The Chandler–Silbey–Ladanyi equation and its association limit

1. Premises

Consider a classical, homogeneous and isotropic fluid of rigid diatomic molecules at number density ρ. Each molecule has two sites a distance L apart, labelled A and B even when they are physically alike. Given one site, the position of its partner has the normalised distribution s(r) = δ(r − L)/(4πL²), with Fourier transform

s(k) = ∫ s(r) exp(−ik·r) d³r = ½ ∫₋₁¹ cos(kLμ) dμ = sin(kL)/(kL).  (1)

Sites α and β on different molecules interact through a pair potential u_αβ(r), measured in units of the thermal energy. The Mayer functions f_αβ = exp(−u_αβ) − 1 are taken to be bounded and integrable. The Mayer function of two molecules is then

Φ = ∏_αβ (1 + f_αβ) − 1,  (2)

a sum of fifteen products of f-bonds.

We start from Mayer's theorem for the molecular total correlation function. This function is the sum of all distinct connected diagrams with two root circles, any number of field circles and at most one Φ-bond per pair, such that after any one circle is removed every remaining field circle is still connected to a root. Each field circle has weight ρ, is integrated over position and is averaged over orientation; in a mixture it is also summed over species. Each diagram is divided by its symmetry number. Equalities between sums of diagrams are meant order by order in the density.

The site–site function h_αβ(r) = g_αβ(r) − 1 is the orientational average of the molecular function, taken with site α of the first molecule and site β of the second held a distance r apart.

2. The allowed site diagrams

Insert (2) in every Φ-bond and multiply out. A field molecule is integrated with the measure ρ s(r_AB) d³r_A d³r_B. If f-bonds touch just one of its sites, the other site integrates to one and leaves a single point of weight ρ. If they touch both sites, we write ρs = ρ·ρ·(s/ρ): two points of weight ρ joined by an s-bond of value s/ρ.

In a root molecule the chosen site is a root point of weight one. Its partner drops out if no f-bond touches it. Otherwise the partner is integrated with s = ρ·(s/ρ), and so becomes a field point joined to the root by an s-bond. Since A and B are distinct labels, the symmetries of a site diagram are the permutations of field molecules that leave it unchanged. Each distinct site diagram therefore enters divided by its own symmetry number.

The resulting connected diagrams obey three rules, and we call any connected diagram that obeys them allowed.

(a) An s-bond joins an A point to a B point, and no point carries more than one s-bond.

(b) Two points are joined by at most one bond, of either kind.

(c) After removal of any one point, or of both ends of any s-bond, every remaining field point is still connected to a root.

Rule (a) says that a site has one partner. Rule (b) holds because (2) contains each f_αβ at most once and no f-bond acts within a molecule. Applied to a point without an s-bond, or to both ends of an s-bond, rule (c) is Mayer's condition on the removal of a molecule. Applied to one end of an s-bond, it adds that the other end, if a field point, is touched by an f-bond.

Conversely, take an allowed diagram whose roots are not s-bonded to each other. Contracting its s-bonds gives a molecular Mayer diagram, in whose expansion it occurs. If the roots are s-bonded to each other, (b) and (c) exclude every further bond and point, leaving the bare bond. Hence

sum of all allowed diagrams = h_αβ + (1 − δ_αβ) s/ρ.  (3)

3. Four classes and the matrix equation

Sort the diagrams of h_αβ according to whether an s-bond is attached to neither root (0), to the left root alone (l), to the right root alone (r), or to both (b):

h_αβ = h⁰_αβ + hˡ_αβ + hʳ_αβ + hᵇ_αβ.  (4)

A node is a field point through which every path between the roots passes. Let c⁰, cˡ, cʳ and cᵇ be the sums of the node-free diagrams in the four classes. Each of these eight functions is a 2 × 2 matrix in the site labels. We arrange them in blocks, written row by row, whose indices i, j = 0, 1 count the s-bonds at the left and right roots:

H = [[h⁰, hʳ], [hˡ, hᵇ]],  C = [[c⁰, cʳ], [cˡ, cᵇ]],  S = [[0, 0], [0, sE/ρ]].  (5)

Here E = [[0, 1], [1, 0]] exchanges the site labels. By (3), T = H + S sums all allowed diagrams, and D = C + S sums the node-free ones.

Cutting. All paths between the roots meet the nodes in the same order, and by (c) no part of a diagram hangs from a single point. Cutting at the nodes thus gives a unique chain of node-free links. Regard the ends of a link as its roots. The link inherits (a) and (b). It also obeys (c), because a path from its interior to a root of the whole diagram must reach one of its ends. Every link is therefore a diagram of D.

Joining. Now join any diagrams of D end to end, with matching site labels. Rule (b) is preserved, since two links share at most one point. To check (c), remove a point or the two ends of an s-bond; these lie within one link. The remaining field points of that link still reach a surviving end. A neighbouring link that has lost its shared end stays connected to its other end, by its own rule (c). From these ends, intact links lead to the roots. Rule (a) is the one remaining condition: the two links that meet at a node must not both bring an s-bond to it.

Let the left link bring m s-bonds to a node and the right link n. The node then has weight ρ for (m, n) = (0, 0), (0, 1) or (1, 0), and weight zero for (1, 1). These weights form the matrix

R = [[ρ1, ρ1], [ρ1, 0]],  (6)

where 1 is the unit matrix in the site labels.

A symmetry that fixes the roots fixes every node, so the symmetry number of a chain is the product of those of its links. Integration over a node is a convolution, which becomes a product in k-space. An allowed diagram either has no node, or splits at its first node into a diagram of D and a diagram of T. Thus T = D + DRT, or

H(k) + S(k) = [C(k) + S(k)] + [C(k) + S(k)] R [H(k) + S(k)].  (7)

This is the proper, or Chandler–Silbey–Ladanyi, equation. By the cutting and joining arguments, its iteration T = D + DRD + DRDRD + … produces every allowed diagram with its correct weight, and no other diagram. If C is replaced by a subset of its diagrams, the iteration still produces allowed diagrams alone.

The factor 1/ρ in S can be eliminated. The zero block of R gives SRS = 0, so that, with I the 4 × 4 unit matrix,

Ω = (I − SR)⁻¹ = I + SR = [[1, 0], [sE, 1]],  ΩS = S,  I + RS = Ωᵀ.

Rearrange (7) as (I − SR)(H + S) = S + C(I + RS + RH) and multiply from the left by Ω. The term S cancels, leaving

H = ΩCΩᵀ + ΩCRH.  (8)

4. The associating fluid

Replace the molecules by atoms A and B, each kind at total density ρ. Give a pair of atoms the Boltzmann factor 1 + f_αβ, and add for an unlike pair the association term K s(r), where the constant K is a volume. Assume that like atoms have hard cores of diameter σ > 2L.

Expand the product of Boltzmann factors in powers of K. Two B atoms bonded to the same A are at most 2L apart, so their factor 1 + f_BB vanishes; the same holds with A and B exchanged. In the surviving terms the bonds form separate pairs. From N_A and N_B atoms, M such pairs can be chosen in

N_A! N_B!/[(N_A − M)! (N_B − M)! M!]

ways. The numerator cancels the factorials of the grand partition function. What remains is the grand partition function of a mixture of free A atoms, free B atoms and rigid dimers, with activities z_A, z_B and z_d = K z_A z_B.

Let ρ₀ = xρ be the density of free atoms of each kind, so that the dimer density is ρ_d = (1 − x)ρ. Writing each activity as a density times an activity coefficient γ gives the law of mass action,

ρ_d = Kyρ₀²,  or  1 − x = ρKy x²,  with y = γ_A γ_B/γ_d.  (9)

Now apply section 2 to this mixture. A point without an s-bond is either a free atom or a dimer site whose partner has dropped out. Both have the same f-bonds, so their weights add to ρ₀ + ρ_d = ρ. An s-bonded pair has weight

ρ_d s = ρ·ρ·(1 − x)s/ρ.

The same weights arise at the roots, where one factor ρ per root is divided out in defining the atom–atom correlation function. That function, including the bonded pairs, is therefore the sum of the same allowed diagrams, with each s-bond multiplied by 1 − x. Denote the corresponding matrices by T_x and D_x. Cutting and joining do not depend on the value of a bond, so

T_x = D_x + D_x R T_x.  (10)

By (9), the bond now has the value (1 − x)s/ρ = x²Kys. Assign one factor x to each of its ends. The bond becomes Kys, a bonded field point acquires the weight xρ = ρ₀, and each bonded root supplies a factor x. Removing these root factors defines partial functions T_W and D_W through

T_x = X T_W X,  D_x = X D_W X,  X = [[1, 0], [0, x1]].

Substitute in (10) and multiply on both sides by X⁻¹:

T_W = D_W + D_W R_W T_W,  R_W = XRX = [[ρ1, ρ₀1], [ρ₀1, 0]].  (11)

This is Wertheim's two-density equation. Summing the blocks of T_x gives the atom–atom function in the form

ρ²(g − 1) = ρ² T_W⁰⁰ + ρρ₀(T_W⁰¹ + T_W¹⁰) + ρ₀² T_W¹¹.

5. Complete dimerisation

Let K → ∞ at fixed ρ, and assume that y stays bounded away from zero. Equation (9) gives x² ≤ 1/(ρKy), so x → 0. A diagram of T_x or D_x with n s-bonds equals (1 − x)ⁿ times the same diagram of the molecular fluid. Each order in ρ contains finitely many diagrams, so order by order

X T_W X → H + S,  X D_W X → C + S.  (12)

In particular, the bare association bond x²Kys tends to s/ρ. Equation (11), multiplied on both sides by X, is (10) for every x > 0 and tends to (7). The Chandler–Silbey–Ladanyi equation is thus the complete-dimerisation limit of Wertheim's equation, taken for the partial functions scaled by one factor x per bonded root.

6. Illustration: fused hard dumbbells

Model N₂ by two fused hard spheres with an assumed diameter σ = 3.3 Å and an assumed bond length L = 1.1 Å, which satisfy σ > 2L. The numbers below belong to this model. All four Mayer functions equal f, which is −1 for r < σ and zero beyond.

Take ρ → 0, so that the last term of (8) vanishes. All entries within a block are equal, and E leaves such a block unchanged. With ∗ denoting convolution, (8) becomes

h⁰ = c⁰,  hˡ = cˡ + s∗c⁰,  hʳ = cʳ + c⁰∗s,
hᵇ = cᵇ + s∗cʳ + cˡ∗s + s∗c⁰∗s.  (13)

Call the roots 1 and 2 and their partners 1′ and 2′. Let f, f_l, f_r and f_b be the bonds 12, 1′2, 12′ and 1′2′, and let ⟨…⟩ be the average over both orientations. Five of the fifteen terms of (2) have nodes: f_l, f_r, f_b, f_b f_l and f_b f_r. They are the five convolutions in (13). The other ten give

c⁰ = f,  cˡ = f⟨f_l⟩,  cʳ = f⟨f_r⟩,
cᵇ = (1 + f)⟨f_l f_r(1 + f_b)⟩ + f⟨f_b(1 + f_l + f_r)⟩.

Choose r in the interval √(σ² + 2L²) ≤ r ≤ σ + L, where f = 0. If L₁ and L₂ are the bond vectors from the roots to their partners, then

r(1′2′)² = r(1′2)² + r(12′)² − r² − 2L₁·L₂.

Whenever f_l f_r ≠ 0, this gives r(1′2′)² < 2σ² − r² + 2L² ≤ σ², so that 1 + f_b = 0. All four c-functions therefore vanish in the interval, and h consists of the convolutions alone.

For a radial function φ, changing from the bond angle to the distance t gives

(s∗φ)(r) = [1/(2rL)] ∫ φ(t) t dt,  |r − L| ≤ t ≤ r + L.

Hence (s∗f)(t) = −P(t), where

P(t) = [σ² − (t − L)²]/(4tL) for σ − L ≤ t ≤ σ + L,

and P = 0 at larger t. It follows that cˡ = cʳ = P for t < σ, and that both vanish beyond. Integrate once more from t = r − L, up to σ + L for s∗c⁰∗s and up to σ for s∗cʳ. With G(t) = σ²t − t³/3,

hˡ = hʳ = −P(r),
s∗c⁰∗s = −[G(σ) − G(r − 2L)]/(8rL²),
s∗cʳ = cˡ∗s = [G(σ − L) − G(r − 2L)]/(8rL²).  (14)

The interval runs from 3.65 Å to 4.40 Å. At r = 3.8 Å, equations (13) and (14) give

h⁰ = 0,
hˡ = hʳ = -0.2153,
s∗c⁰∗s = -0.2147,
s∗cʳ = cˡ∗s = 0.1183,
hᵇ = 0.0218,

and so g = 1 + 2hˡ + hᵇ = 0.591.

For the associating atoms, let ρ → 0 at fixed ρK. Then y → 1, and (9) gives x = 2/[1 + √(1 + 4ρK)]. The diagrams of hˡ and hʳ contain one s-bond and those of hᵇ contain two, so at the same distance

g = 1 + 2(1 − x)hˡ + (1 − x)²hᵇ.

For ρK = 10 this gives x = 0.270 and g = 0.697. For ρK = 1000 it gives x = 0.0311 and g = 0.603. As ρK → ∞, g tends to the dumbbell value 0.591.

The atom–atom function g at r = 3.8 Å is plotted against ρK in the limit ρ → 0, with σ = 3.3 Å and L = 1.1 Å. It falls from one, the value for free atoms at this distance, towards the dumbbell value given by the Chandler–Silbey–Ladanyi equation. The final approach is slow, because the fraction x of free atoms decreases only as 1/√(ρK) at large ρK.

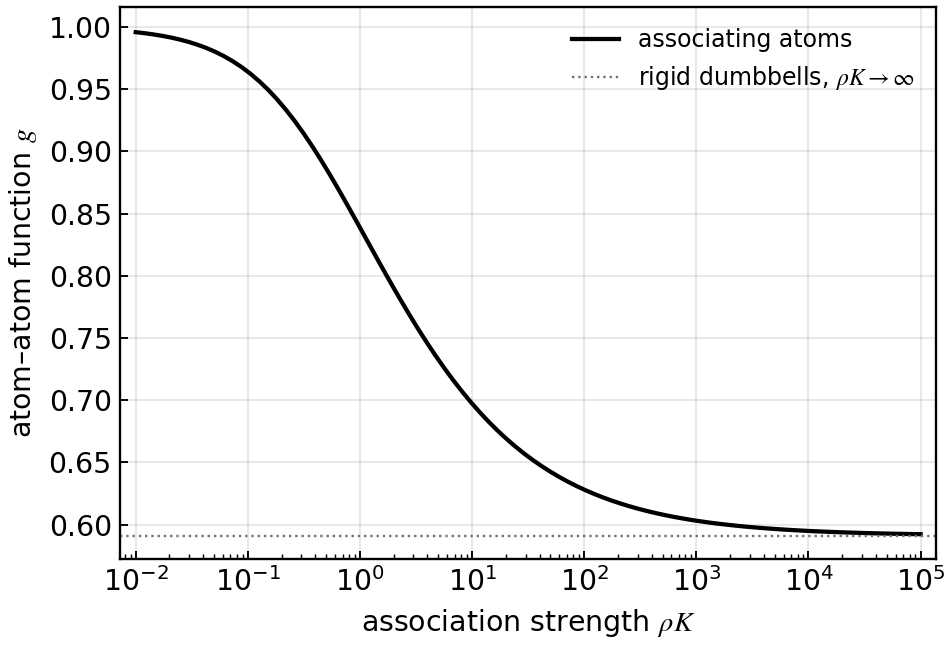

